Resolidification speed with heat flow and interface kinetics in series

Premises and signs

A flat interface separates crystal from melt. The coordinate x runs through the crystal from a cold plane at x = 0, held at T₀, to the interface at x = l, which has the temperature Tᵢ. The melt lies at x > l. The speed v is positive when the crystal grows into the melt. Tₘ is the melting temperature of the crystal, with T₀ < Tₘ, and ΔT = Tₘ − T₀.

The derivation uses these premises.
(a) Heat flows along x alone, and the crystal has a constant thermal conductivity K.
(b) Each unit volume of crystal formed releases the latent heat Lᵥ. Melt and crystal have equal densities and equal heat capacities per volume, so that freezing drives no flow and Lᵥ does not depend on Tᵢ.
(c) The melt is at the uniform temperature Tᵢ and sends no heat to the interface.
(d) The temperature in the crystal is quasi-steady: at each instant it has the steady profile that belongs to the present l and Tᵢ.
(e) The kinetics are linear, v = μ(Tₘ − Tᵢ), with a constant μ > 0.
(f) The front leaves crystal behind it up to a critical speed vₐ > 0. If crystal growth would have to be faster than vₐ, the melt turns amorphous.

Comment 1. Where the linear law comes from

Let atoms join the crystal at a rate that would give the speed v₀ on its own, and let them leave it at a rate smaller by the factor exp(−Δg/k_BT). Here Δg is the Gibbs energy per atom gained by freezing. With equal heat capacities, the enthalpy ΔH and the entropy ΔH/Tₘ of melting per atom are constant, so Δg = ΔH(1 − T/Tₘ). The net speed is

v = v₀ {1 − exp[−(ΔH/k_B)(1/T − 1/Tₘ)]}.

The brace vanishes at T = Tₘ. A temperature dependence of v₀ therefore adds nothing to the slope there, and

μ = −dv/dT at Tₘ = v₀ΔH/(k_BTₘ²).

This fixes the tangent at Tₘ. Premise (e) goes further and takes the tangent as the law over the whole interval from T₀ to Tₘ.

Comment 2. Why the latent heat equals the conducted heat

Draw a thin box of area A around the interface. In the time dt the front sweeps the volume Av dt and releases the heat LᵥAv dt. The heat stored in the box by a change of its temperature is proportional to its thickness and vanishes with it. By premise (c) nothing enters from the melt. All the released heat therefore leaves through the crystal, towards smaller x:

Lᵥv = K dT/dx at x = l.

The sign is positive because T rises from the cold plane to the interface. In a steady profile with constant K the slope does not depend on x, so dT/dx = (Tᵢ − T₀)/l and

Lᵥv = K(Tᵢ − T₀)/l.

Comment 3. Eliminating the interface temperature

The two laws give two temperature drops:

Tₘ − Tᵢ = v/μ (interface),
Tᵢ − T₀ = vLᵥl/K (crystal).

Their sum no longer contains Tᵢ:

Tₘ − T₀ = v(1/μ + Lᵥl/K).

Hence

v = (Tₘ − T₀)/(1/μ + Lᵥl/K).

This is a series circuit. The same v passes through both elements, the drops add, and each resistance is a temperature drop per unit speed. The solution is unique: at fixed l the kinetic speed falls with Tᵢ while the speed that conduction permits rises with Tᵢ, so the two lines cross once.

Comment 4. Which element controls the speed

The ratio of the thermal to the kinetic resistance is

B = Lᵥμl/K = l/l*, with l* = K/(Lᵥμ).

In these terms

v = μΔT/(1 + B), (Tₘ − Tᵢ)/ΔT = 1/(1 + B), (Tᵢ − T₀)/ΔT = B/(1 + B).

For l → 0 the speed tends to μΔT and Tᵢ tends to T₀: the interface controls. For l → ∞ the product vl tends to KΔT/Lᵥ and Tᵢ tends to Tₘ: conduction controls. At l = l* the two drops are equal.

Comment 5. From the speed to the amorphous criterion

The denominator of v is positive, so multiplying by it keeps the direction of an inequality. Thus v > vₐ is equivalent to

ΔT/vₐ > 1/μ + Lᵥl/K,

and this is equivalent to

l < lₐ, with lₐ = (K/Lᵥ)[(Tₘ − T₀)/vₐ − 1/μ].

A positive length l can satisfy this if and only if the bracket is positive, which means vₐ < μ(Tₘ − T₀). If the bracket is zero or negative, then v < μΔT ≤ vₐ for every l > 0, and the front stays crystalline however short the heat path is.

The speed v was calculated with the latent heat and the mobility of the crystal. Above vₐ it is the speed that crystal growth would need, and it decides whether premise (f) is triggered. It is not the speed of the amorphous front that follows.

Comment 6. The criterion is also a temperature threshold

By the linear law, v > vₐ is the same statement as

Tᵢ < Tₐ, with Tₐ = Tₘ − vₐ/μ.

At fixed temperature and pressure, melt can turn amorphous spontaneously only if this lowers its Gibbs energy. Premise (f) therefore contains the requirement that below Tₐ the amorphous phase has a lower Gibbs energy than the melt. The positive bracket now reads Tₐ > T₀: the interface must be able to reach the threshold before it reaches the temperature of the cold plane.

Comment 7. Which conductivity belongs in the formula

Let K depend on temperature. In the steady state the product K(T) dT/dx is the same at every x. Integrating it from 0 to l gives

Lᵥvl = ∫ K(T) dT from T₀ to Tᵢ = K̄(Tᵢ − T₀),

where K̄ is the mean of K over the temperature interval. The formula for v keeps its form with K̄ in place of K, but it becomes implicit, because K̄ depends on Tᵢ.

The criterion stays explicit. At the threshold the interface temperature is known to be Tₐ, so

lₐ = (1/(Lᵥvₐ)) ∫ K(T) dT from T₀ to Tₐ.

To see that this still separates the two cases, consider the function

∫ K(T) dT from T₀ to Tₘ − v/μ, minus Lᵥvl.

It falls strictly with v and vanishes at the actual speed. The actual speed therefore exceeds vₐ exactly when the function is positive at vₐ, that is, when l < lₐ. For constant K the integral is K(Tₘ − vₐ/μ − T₀), and the earlier lₐ returns.

Comment 8. What l means in a thick crystal

Without a cold plane at a definite depth, define l by the slope at the interface:

l = (Tᵢ − T₀)/(dT/dx at the interface),

with T₀ the temperature deep in the crystal. The heat balance then has the same form, and the formula for v holds at each instant with the l of that instant.

An example shows the size of l. Let the interface be at rest and held at Tᵢ for a time t, over a thick crystal initially at T₀. With the depth y below the interface and the diffusivity D = K/C, where C is the heat capacity per volume, the diffusion equation gives

T = T₀ + (Tᵢ − T₀) erfc[y/(2√(Dt))].

The magnitude of the slope at y = 0 is (Tᵢ − T₀)/√(πDt), so l = √(πDt). In this example a shorter heating time means a shorter thermal length.

Comment 9. Heat that still comes from the melt

Replace premise (c) by a heat flux q from the melt to the interface. The crystal must then carry both contributions:

K(Tᵢ − T₀)/l = Lᵥv + q.

Adding the two temperature drops as before gives

v = (ΔT − ql/K)/(1/μ + Lᵥl/K).

A melt hotter than the interface has q > 0 and slows the freezing. The front stands still at q = KΔT/l, where Tᵢ = Tₘ. The formula of Comment 3 belongs to the stage in which q has dropped to zero.

Comment 10. How long the profile takes to become steady

Keep l fixed and let θ(x, t) be the deviation from the steady solution. It obeys ∂θ/∂t = D ∂²θ/∂x² and θ = 0 at x = 0. At x = l the heat balance and the kinetics together read K dT/dx = Lᵥμ(Tₘ − T). Subtracting the steady solution leaves

K ∂θ/∂x = −Lᵥμθ at x = l.

The modes θ = sin(zx/l) exp(−Dz²t/l²) satisfy this condition if

z cos z + B sin z = 0.

For 0 < z ≤ π/2 the left side is positive, so there is no root. Between π/2 and π the equation can be written −z cot z = B. Its left side rises steadily from 0 to ∞, so there is one root z₁. The slowest deviation decays with the time

τ = l²/(Dz₁²).

Comment 11. What the moving front changes

Let the cold plane be fixed in the crystal, so that dl/dt = v. Write G = (Tᵢ − T₀)/l and denote time derivatives by a dot. The quasi-steady profile T₀ + Gx changes at the rate Ġx. Put this rate into the diffusion equation, D d²T/dx² = Ġx, and integrate twice with T = T₀ at x = 0:

T = T₀ + ax + Ġx³/(6D).

The value at x = l gives a = G − Ġl²/(6D). The slope at the interface is then

a + Ġl²/(2D) = G + Ġl²/(3D).

To lowest order Lᵥv = KG, so Ġ/G equals (dv/dt)/v. Since v depends on time through l, and dl/dt = v, this ratio equals dv/dl:

dv/dl = −v(Lᵥ/K)/(1/μ + Lᵥl/K) = −(v/l) B/(1 + B).

The slope is therefore G(1 − ε), with

ε = (vl/(3D)) B/(1 + B).

To first order in vl/D this multiplies the thermal resistance by 1 + ε:

v = ΔT/[1/μ + (1 + ε)Lᵥl/K].

The limit μ → ∞ offers an independent check. There Tᵢ = Tₘ, and the diffusion equation has the solution

T = T₀ + ΔT erf[x/(2√(Dt))]/erf λ, with l = 2λ√(Dt).

The heat balance at the interface becomes

CΔT/Lᵥ = √π λ exp(λ²) erf λ = 2λ² + (4/3)λ⁴ + …

Here vl/D = 2λ², so the right side is (vl/D)[1 + vl/(3D) + …]. This is the corrected formula with B/(1 + B) → 1.

Illustration: a germanium-like model layer after a 30 ps pulse

The pulse has melted the top of the layer, and the remaining crystal ends at a cold plane at T₀ = 300 K. The model assumes Tₘ = 1200 K, Lᵥ = 2.5 × 10⁹ J/m³, μ = 0.05 m/(s K), C = 2 × 10⁶ J/(m³ K), a mean conductivity K = 20 W/(m K) between the cold plane and the interface, a critical speed vₐ = 15 m/s and a crystal of length l = 200 nm. The numbers below are results of this model.

First, the moment of application. The resistance ratio is B = 1.25, the root is z₁ = 2.11, and with D = 0.100 cm²/s the decay time is τ = 0.902 ns. This is longer than the pulse. After a time equal to the pulse length, the slowest deviation still has the fraction 0.967 of its initial size. The formula is therefore applied at a later instant, when the deviations have decayed, the melt has lost its excess heat and l has the stated value. At the speed found below, the front moves 18.0 nm in one τ.

Second, the speed:
kinetic resistance 1/μ = 20 K s/m,
thermal resistance Lᵥl/K = 25 K s/m,
v = 900 K / 45 K s/m = 20 m/s.

The interface is at Tᵢ = 800 K. The drop across the interface is 400 K, and the drop across the crystal is 500 K.

Third, the criterion. The bracket is positive, since μΔT = 45 m/s exceeds vₐ. The critical length is

lₐ = 320 nm,

and the threshold temperature is Tₐ = 900 K. Since l < lₐ, v > vₐ and Tᵢ < Tₐ, the three equivalent forms agree: the model melt turns amorphous.

The speed v with both resistances in series is compared with its two limits, μΔT for interface control and KΔT/(Lᵥl) for conduction control, as l varies at fixed ΔT = 900 K, μ = 0.05 m/(s K), K = 20 W/(m K) and Lᵥ = 2.5 × 10⁹ J/m³. It stays below both limits and is half their common value where they cross, at l* = 160 nm. With increasing l it falls through vₐ at lₐ, so that the melt turns amorphous only to the left of this length.

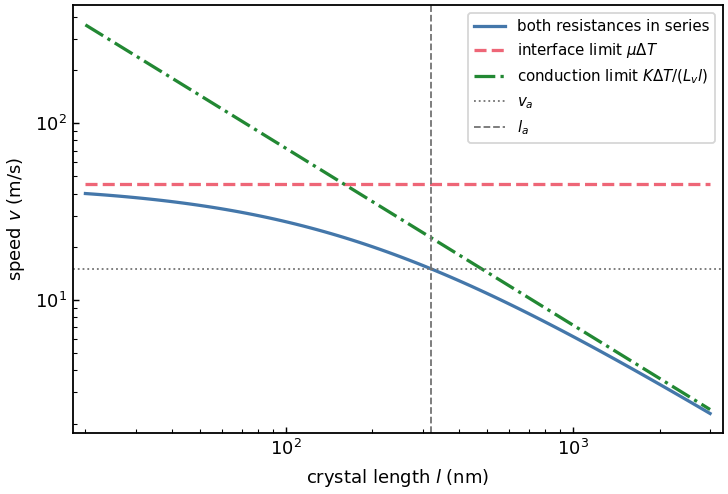

Fourth, the moving front. The correction is ε = 0.0741, and it lowers the speed to 19.2 m/s. This is still above vₐ, so the verdict stands.

The critical length is proportional to K. The compiled conductivity of germanium, 58 W/(m K) (Ioffe Institute, temperature not stated), put in place of the assumed mean, would raise lₐ to 928 nm. The length below which the melt turns amorphous thus depends directly on the mean conductivity between T₀ and Tₐ.